APPENDIX. ACTINOMETRIC DENSITY RATIO WITH COLLISIONAL QUENCHING: LIMITS AND SCALING

1. Premises and the density ratio

Atomic oxygen, labelled X, is monitored through its line at 844.6 nm in an O₂/Ar resist strip. Argon of known density is the actinometer, observed at 750.4 nm. The premises are:

• Each emitting state is populated by electron impact on the ground-state atom. Section 7 adds a second channel for X.
• Each emitting state is lost by radiation and by collisions, with no return from the states reached.
• The plasma is steady, uniform over the observed volume V and optically thin, and both lines are taken from the same volume.

Let k_e be the excitation coefficient, n_e the electron density and τ the radiative lifetime, the reciprocal of the total radiative decay rate. Let k_q be the quenching coefficient and n the total gas density. For a mixture, k_q n stands for the sum of k_j n_j over the collision partners, so k_q is an average weighted by composition.

Excited atoms are produced at the rate k_e n_e n_X per volume. An excited atom survives for a time t with probability exp[−(1/τ + k_q n)t]. Integration over all past production times gives the steady density

n* = k_e n_e n_X τ/(1 + k_q n τ).

The line has transition probability A and branching ratio β = Aτ. If η is the number of counts registered per emitted photon, the count rate is I = ηVAn*, or

I_X = V n_e K_X n_X/(1 + k_qX n τ_X), with K_X = k_e β η.

The argon line obeys the same relation with its own constants. Division removes V n_e:

n_X/n_Ar = (I_X/I_Ar)(K_Ar/K_X)(1 + k_qX n τ_X)/(1 + k_qAr n τ_Ar).

Intensities here are photon counts. If the readings are radiant powers P, the photon ratio is (P_X/P_Ar)(λ_X/λ_Ar), because a photon carries the energy hc/λ. For this line pair the wavelength factor is 1.13.

2. Dimensional analysis

The intensity ratio and K_Ar/K_X are pure numbers. Five dimensional quantities remain: k_qX, k_qAr, τ_X, τ_Ar and n. Their dimensions are built from volume and time: k_q is volume/time, τ is time and n is 1/volume. Five quantities and two independent dimensions leave three dimensionless groups, which may be chosen as

a = k_qX n τ_X,  b = k_qAr n τ_Ar,  τ_X/τ_Ar.

The rate balance removes the third group at fixed K_X and K_Ar. With r = n_X/n_Ar and r₀ = (I_X/I_Ar)(K_Ar/K_X), the result becomes

r = r₀Q,  Q = (1 + a)/(1 + b).

The group a is the ratio of the collisional to the radiative loss rate of the oxygen state, and b is the same ratio for argon. Two densities set the scale:

n₁ = 1/(k_qX τ_X),  n₂ = 1/(k_qAr τ_Ar),

so that a = n/n₁ and b = n/n₂. Their ratio ρ = a/b = n₂/n₁ does not depend on n. Substituting a = ρb gives

Q = ρ + (1 − ρ)/(1 + b).

At fixed composition and fixed coefficients, Q therefore moves monotonically from 1 at low density to ρ at high density. If ρ = 1, quenching cancels at every density.

3. Each parameter taken alone

The intensity ratio and K_Ar/K_X enter as simple factors. They have no crossover: r is proportional to each.

Quenching of oxygen, through k_qX at fixed b:
• a ≪ 1: Q = [1/(1 + b)](1 + a). The relative correction is +a.
• a ≫ 1: Q = [a/(1 + b)](1 + 1/a). The relative correction is +1/a.
• The two leading forms cross at a = 1.

Quenching of argon, through k_qAr at fixed a:
• b ≪ 1: Q = (1 + a)(1 − b + b² − …).
• b ≫ 1: Q = [(1 + a)/b](1 − 1/b + 1/b² − …).
• The two leading forms cross at b = 1.

The lifetimes act in the same way if K_X and K_Ar are held fixed. If instead the transition probability A_X is held fixed, K_X is itself proportional to τ_X, and

r ∝ (1 + a)/(A_X τ_X) = (1/τ_X + k_qX n)/A_X.

For a ≪ 1 the ratio then varies as 1/τ_X with relative correction a. For a ≫ 1 it is independent of τ_X to leading order, with relative correction 1/a. The condition A_X τ_X ≤ 1 holds throughout, since a branching ratio cannot exceed one.

The logarithmic sensitivities follow by differentiation:

∂ln r/∂ln k_qX = a/(1 + a),  ∂ln r/∂ln k_qAr = −b/(1 + b).

Each has magnitude below one, so a small relative error in a quenching coefficient reaches r reduced in size.

4. Density as the common parameter

A change of n moves a and b together. Expansion of Q at fixed ρ gives three regimes.

Low density, a ≪ 1 and b ≪ 1:

Q = 1 + (a − b) − b(a − b) + …

The leading correction is the difference of the two quenching parameters. The error of the form 1 + a − b is Q − (1 + a − b) = −b(a − b)/(1 + b).

High density, a ≫ 1 and b ≫ 1:

Q = ρ + (1 − ρ)/b − (1 − ρ)/b² + …

The density ratio becomes r₀ρ. Quenching is strong in both states, yet the correction no longer depends on n to leading order.

Intermediate density, present if n₁ and n₂ are well separated:
• ρ ≫ 1 and n₁ ≪ n ≪ n₂: Q = a(1 + 1/a − b + …).
• ρ ≪ 1 and n₂ ≪ n ≪ n₁: Q = (1/b)(1 + a − 1/b + …).

In the first case Q grows in proportion to n, and in the second it falls as 1/n.

5. Where the crossovers lie

For ρ ≫ 1 the leading forms 1 and a meet at n = n₁, and the forms a and ρ meet at n = n₂. For ρ ≪ 1 the two densities exchange roles. Two midpoints hold for any ρ:
• At n = n₂, Q = (1 + ρ)/2, the arithmetic midpoint.
• At n = √(n₁n₂), a = √ρ and b = 1/√ρ, so Q = √ρ, the geometric midpoint.

The local exponent of the density dependence is

s = d ln Q/d ln n = (a − b)/[(1 + a)(1 + b)].

A further derivative gives

ds/d ln n = (a − b)(1 − ab)/[(1 + a)²(1 + b)²].

For ρ ≠ 1 this vanishes at ab = 1, which is the geometric midpoint. There |s| has its maximum, and

s = (√ρ − 1)/(√ρ + 1).

The separation of n₁ and n₂ thus decides whether a power law can develop. To reach a local exponent of 0.9, ρ must be at least [(1 + s)/(1 − s)]² = 361.

A tolerance ε defines the edges of the outer regimes. For ρ > 1, Q exceeds 1 by ε at

b = ε/(ρ − 1 − ε), provided ε < ρ − 1,

and falls short of ρ by the fraction ε at

b = (ρ − 1)/(ερ) − 1, provided ε < (ρ − 1)/ρ.

6. Numbers for the oxygen strip

The pressure is 1 Torr. The following are assumed parameters of a model plasma: gas temperature 400 K, k_qX = 10⁻⁹ cm³ s⁻¹, k_qAr = 7 × 10⁻¹⁰ cm³ s⁻¹, τ_X = 35 ns and τ_Ar = 20 ns. The quenching coefficients are averages over the gas mixture and are held constant, as is K_Ar/K_X. All results below belong to this model.

The ideal-gas law n = p/(k_B T) gives n = 2.41 × 10¹⁶ cm⁻³. Hence

a = 0.845,  b = 0.338,  ρ = 2.50,  Q = 1.38.

Omitting quenching would lower the inferred density ratio by 27.5 %.

Expressed as pressures at the same temperature, the crossovers are:
• oxygen state, a = 1: 1.18 Torr;
• geometric midpoint, ab = 1: 1.87 Torr;
• argon state, b = 1: 2.96 Torr.

The working pressure lies below all three. The first-order low-density form gives Q = 1.51, and the second-order form gives 1.34. These values bracket the full result. The two-term high-density form gives −1.94, a negative value without physical meaning. Its sign follows from b < (ρ − 1)/ρ.

For a tolerance ε = 0.05, the low-density regime ends at 0.102 Torr and the high-density regime begins at 32.5 Torr. The strip therefore operates between them, where neither limiting value, 1 or ρ, meets this tolerance. A pressure scan at fixed composition shows the transition:

p = 0.1 Torr: a = 0.0845, b = 0.0338, Q = 1.05
p = 1 Torr: a = 0.845, b = 0.338, Q = 1.38
p = 10 Torr: a = 8.45, b = 3.38, Q = 2.16
p = 100 Torr: a = 84.5, b = 33.8, Q = 2.46

The local exponent at the working pressure is s = 0.205, and its maximum over all pressures is 0.225. No regime with Q proportional to pressure develops in this model.

Q rises smoothly from its low-density limit 1 to its high-density limit ρ = 2.50, and the working pressure of 1 Torr lies on the rise, away from both limits. The curve shows the full Q against pressure, with the gas temperature held at 400 K and the quenching coefficients and lifetimes at the values assumed above.

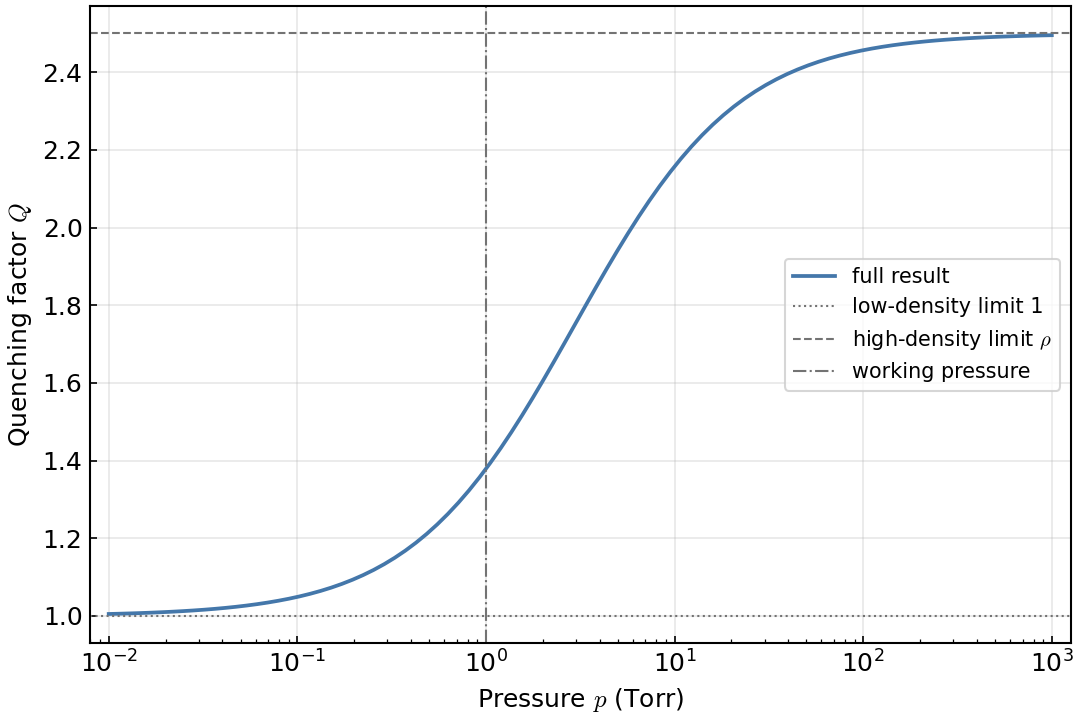

At fixed r and K_Ar/K_X, the line ratio I_X/I_Ar varies as 1/Q. A pressure rise by the fraction 0.05 lowers it by 1.00 %, although the density ratio has not changed. Multiplying the line ratio by Q removes this shift at fixed K_Ar/K_X.

Temperature enters through the gas density. If both quenching coefficients vary as Tᵐ, then a and b vary as pTᵐ⁻¹, and at fixed pressure

∂ln Q/∂ln T = (m − 1)s.

Constant coefficients correspond to m = 0. Velocity-independent cross sections correspond to m = 1/2, because the mean relative thermal speed varies as √T. In both cases heating at fixed pressure moves the system toward the low-density limit.

To convert a reading, take a count ratio I_X/I_Ar = 1.2, an assumed K_Ar/K_X = 1.5 and an assumed argon mole fraction of 0.05. Then r₀ = 1.80 and r = 2.48. With direct excitation alone, the oxygen mole fraction is 0.124 and the atomic oxygen density is 3.00 × 10¹⁵ cm⁻³.

7. Limit of direct excitation

Let electron impact on O₂ also produce the emitting oxygen state, with coefficient k_d, and set δ = k_d/k_e. The production rate becomes k_e n_e(n_X + δn_M), where n_M is the O₂ density. Both channels fill the same state and are assigned the same lifetime, quenching coefficient and optical response. The factor Q is then unchanged, and the analysis of Section 1 returns the apparent ratio

r′ = r + δn_M/n_Ar.

The regimes are set by n_X/n_M:
• n_X/n_M ≫ δ: r′ = r(1 + δn_M/n_X), close to the true ratio.
• n_X/n_M ≪ δ: r′ = (δn_M/n_Ar)[1 + n_X/(δn_M)], which follows O₂ to leading order.
• The two contributions are equal at n_X/n_M = δ.

Let x denote mole fractions in a model gas of O, O₂ and Ar, so that x_M = 1 − x_Ar − x_X. With x′ = r′x_Ar, the true oxygen fraction is

x_X = [x′ − δ(1 − x_Ar)]/(1 − δ).

For an assumed δ = 0.02, the reading of Section 6 gives x_X = 0.107 in place of 0.124. The second channel supplies 13.6 % of the oxygen signal. The quenching factor corrects the loss of excited atoms, while the subtraction corrects their origin. 